# A negative DLTS signal from p-type 4H-SiC: trap or series resistance?

## What I have to decide

My subject is a junction on p-type 4H-SiC doped with aluminium acceptors, cooled until the undepleted material adds a large series resistance. The capacitance transient is positive at the warmest of three temperatures and negative at the coldest. I want to know whether a different kind of trap has taken over, or whether the circuit has turned the sign round.

I define every change as the reading at a late time $t_2$ minus the reading at an early time $t_1$ after the filling pulse. The depletion region lies on the p-side and the reverse bias is constant. A trap that emits a hole becomes more negative, like the ionised acceptors around it. The depletion region narrows and the junction capacitance $C$ rises, so hole emission means $\Delta C>0$. Electron emission gives $\Delta C<0$.

The readings below were made for this exercise and rounded as data are. The test frequency is $f=$ 1 MHz, and $\omega=2\pi f$. The meter works in parallel mode: it reports the admittance as $Y=G_m+j\omega C_m$, with time dependence $e^{j\omega t}$. The static readings $C_m$ and $G_m$ are taken at $t_1$.

| $T$ (K) | $C_m$ (pF) | $G_m$ (mS) | $\Delta C_m$ (fF) | $\Delta G_m$ (nS) |
|---|---|---|---|---|
| 200 | 76.7 | 0.2763 | 22.9 | 246 |
| 190 | 49.8 | 0.3136 | −0.3 | 280 |
| 180 | 21.7 | 0.2559 | −6.6 | 64 |

The standard errors, also set for the exercise, are 0.1 pF in $C_m$, 0.0005 mS in $G_m$, 0.3 fF in $\Delta C_m$ and 2 nS in $\Delta G_m$. I take all these errors as independent and the temperatures as free of error. An error in a static reading is an offset common to $t_1$ and $t_2$, so it drops out of the measured changes.

The unknowns are $C$, the series resistance $R$ and $\Delta C$ at each temperature, and then the activation energy of $R$.

## The circuit, forwards

My premises are a junction without leakage, a lumped $C$ in series with a lumped $R$, both independent of frequency, and emission so slow that $C$ is constant over a test period. Without leakage no steady current flows through $R$, so the steady bias reaches the junction undiminished.

With $y=\omega RC$,

$$Y=\frac{j\omega C}{1+jy},\qquad C_m=\frac{C}{1+y^2},\qquad \frac{G_m}{\omega}=\frac{yC}{1+y^2}.$$

Now I let $C$ change while $R$ stays fixed. Since $y$ is proportional to $C$, it changes too:

$$\frac{dY}{dC}=\frac{j\omega}{(1+jy)^2}.$$

Separating the parts gives, to first order in $\Delta C$,

$$\Delta C_m=\Delta C\,\frac{1-y^2}{(1+y^2)^2},\qquad \frac{\Delta G_m}{\omega}=\Delta C\,\frac{2y}{(1+y^2)^2}.$$

The capacitance signal vanishes at $y=1$ and has the opposite sign for $y>1$. The conductance signal keeps the sign of $\Delta C$. The factor $(1+jy)^{-2}$ turns the phase by $-2\arctan y$, which is a quarter turn at $y=1$. The transient has then moved from the capacitance channel into the conductance channel.

For a finite step from $C_1$ to $C_2$ the algebra closes without an expansion:

$$\Delta C_m=\frac{(C_2-C_1)\,(1-\omega^2R^2C_1C_2)}{(1+\omega^2R^2C_1^2)(1+\omega^2R^2C_2^2)}.$$

The null therefore sits at $\omega R\sqrt{C_1C_2}=1$, which tends to $y=1$ as the step shrinks.

## The circuit, backwards

I write $g=G_m/\omega$, so that $g$ is a capacitance. Dividing the two static readings gives $y$, and the rest follows:

$$y=\frac{g}{C_m},\qquad C=C_m(1+y^2)=C_m+\frac{g^2}{C_m},\qquad R=\frac{y}{\omega C}.$$

There is one solution for each pair of positive readings. Two readings fix two unknowns, so a static pair leaves nothing over to test the no-leakage premise.

For the transient I could divide $\Delta C_m$ by its suppression factor, but that fails at the null. I prefer to apply $C=C_m+g^2/C_m$ at both times and subtract. With $\Delta g=\Delta G_m/\omega$,

$$\Delta C=(1-y^2)\,\Delta C_m+2y\,\Delta g+\frac{(\Delta g-y\,\Delta C_m)^2}{C_m+\Delta C_m}.$$

This is an identity, and $R$ was not held fixed in it. The last term is largest at 190 K, where it is 0.040 fF. At each temperature it is smaller than the standard error of $\Delta C$ found below, so I drop it and keep

$$\Delta C=(1-y^2)\,\Delta C_m+2y\,\Delta g .$$

There is no denominator left to vanish. At $y=1$ the formula reads $\Delta C=2\Delta g$.

## How the data errors carry through

I write $\sigma$ with the name of a quantity for its standard error, and propagate to first order.

**The ratio $y$.** It is a quotient of independent readings, so

$$\left(\frac{\sigma_y}{y}\right)^2=\left(\frac{\sigma_{C_m}}{C_m}\right)^2+\left(\frac{\sigma_{G_m}}{G_m}\right)^2 .$$

**The capacitance.** Differentiating $C_m+g^2/C_m$ gives the coefficients $1-y^2$ and $2y$ again:

$$\sigma_C^2=(1-y^2)^2\sigma_{C_m}^2+4y^2\sigma_g^2 .$$

**The resistance.** In terms of the readings, $R=g/[\omega(g^2+C_m^2)]$. Its logarithmic derivatives give

$$\left(\frac{\sigma_R}{R}\right)^2=\left(\frac{1-y^2}{1+y^2}\,\frac{\sigma_{G_m}}{G_m}\right)^2+\left(\frac{2}{1+y^2}\,\frac{\sigma_{C_m}}{C_m}\right)^2 .$$

I use the readings here because $y$ and $C$ share the same errors and may not be combined as if independent.

**The transient.** The derivative of $\Delta C$ with respect to $y$ is $2(\Delta g-y\Delta C_m)$, hence

$$\sigma_{\Delta C}^2=(1-y^2)^2\sigma_{\Delta C_m}^2+4y^2\sigma_{\Delta g}^2+4(\Delta g-y\Delta C_m)^2\sigma_y^2 .$$

If both channels carry the same noise $\sigma_0$, the first two terms sum to $(1+y^2)^2\sigma_0^2$. The noise gain is then $1+y^2$, finite at the null. Division of $\Delta C_m$ alone by its factor has the gain $(1+y^2)^2/|1-y^2|$, which diverges there.

## Numbers

| $T$ (K) | $y$ | $C$ (pF) | $R$ (kΩ) | $\Delta C$ (fF) |
|---|---|---|---|---|
| 200 | 0.5733 ± 0.0013 | 101.91 ± 0.11 | 0.895 ± 0.002 | 60.3 ± 0.4 |
| 190 | 1.0022 ± 0.0026 | 99.82 ± 0.16 | 1.598 ± 0.003 | 89.3 ± 0.7 |
| 180 | 1.8769 ± 0.0094 | 98.14 ± 0.39 | 3.044 ± 0.007 | 54.9 ± 1.5 |

All three values of $\Delta C$ are positive. At 180 K the result lies more than twenty standard errors above zero, although the meter's capacitance signal is negative. Within the circuit model, the net transient is hole emission at all three temperatures.

**Does a fixed $R$ fit the transients?** The two-channel formula did not need that premise, so I can test it. With $R$ fixed, the forward equations demand

$$\Delta C_m=\frac{1-y^2}{2y}\,\Delta g .$$

At 180 K the right-hand side is -6.85 fF, against the reading of −6.6 fF. At each of the three temperatures the difference is smaller than the standard error of $\Delta C_m$. The data are consistent with the sign reversal produced by a constant series resistance.

The measured changes in both channels, each divided by the two-channel $\Delta C$, are set against the first-order curves for a resistance that stays fixed during the transient. The readings at 1 MHz run from 200 K on the left to 180 K on the right. The capacitance points follow their curve through zero near $y=1$ to negative values, while the conductance points stay positive.

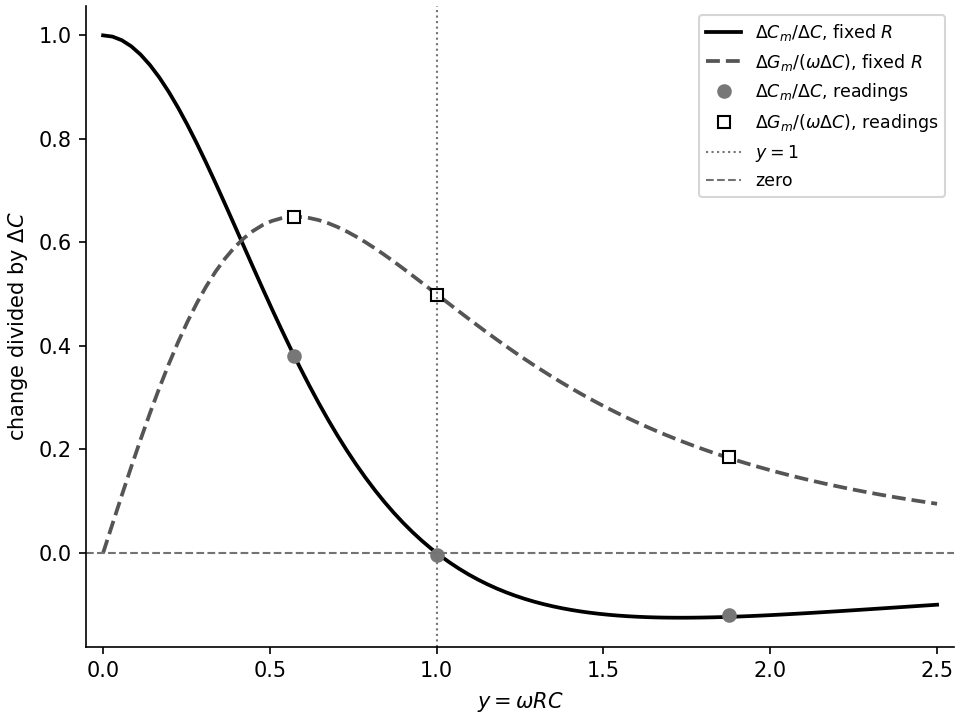

**What would the capacitance channel have told me by itself?** The one-channel estimate is

$$\Delta C=\Delta C_m\,\frac{(1+y^2)^2}{1-y^2},$$

and its relative sensitivity to $y$ is

$$\frac{1}{\Delta C}\frac{\partial\Delta C}{\partial y}=\frac{2y(3-y^2)}{1-y^4}.$$

At 180 K it gives 53.5 ± 2.4 fF. This differs from the two-channel value by less than its own standard error, but that error is the larger of the two. At 190 K it gives 270 fF, a number without meaning: lowering $y$ by one standard error takes it below 1 and reverses the sign of the estimate. First-order error propagation cannot be used for that quotient.

## The activation energy of the resistance

I model the resistance over this temperature range as

$$R(T)=R(T_1)\exp\!\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_1}\right)\right],$$

where $T_1=$ 200 K and $T_3=$ 180 K. The two outer temperatures give

$$E=\frac{k_B\ln(R_3/R_1)}{1/T_3-1/T_1},\qquad
\sigma_E=\frac{k_B}{1/T_3-1/T_1}\sqrt{\left(\frac{\sigma_{R_1}}{R_1}\right)^2+\left(\frac{\sigma_{R_3}}{R_3}\right)^2}.$$

The result is $E=$ 189.8 ± 0.5 meV.

I kept the middle temperature for a check. The fitted law predicts 1.599 kΩ at 190 K, and the static readings there gave 1.598 kΩ. The difference is smaller than the standard error of the latter.

I do not call $E$ the ionisation energy of the acceptor. For an undepleted region of fixed shape, $R\propto 1/(p\mu)$, with hole density $p$ and hole mobility $\mu$. Thus

$$\frac{d\ln R}{d(1/k_BT)}=-\frac{d\ln p}{d(1/k_BT)}-\frac{d\ln\mu}{d(1/k_BT)},$$

and the readings determine the sum of the two terms, not each one.

## A prediction to separate circuit from trap

At fixed $R$ and $C$, $y$ is proportional to the test frequency. The null at a given temperature therefore lies at

$$f_0=\frac{1}{2\pi RC}=\frac{f}{y}.$$

For 180 K this is 533 ± 3 kHz. Below $f_0$ the model restores the positive sign. At 100 kHz it gives $\Delta C_m/\Delta C=$ 0.900, compared with -0.123 at 1 MHz.

If the junction transient $\Delta C$ were itself negative, lowering the frequency below $f_0$ would make $\Delta C_m$ negative. The inferred positive $\Delta C$ predicts the opposite, so repeating the transient at 100 kHz and 180 K tests my conclusion by its sign.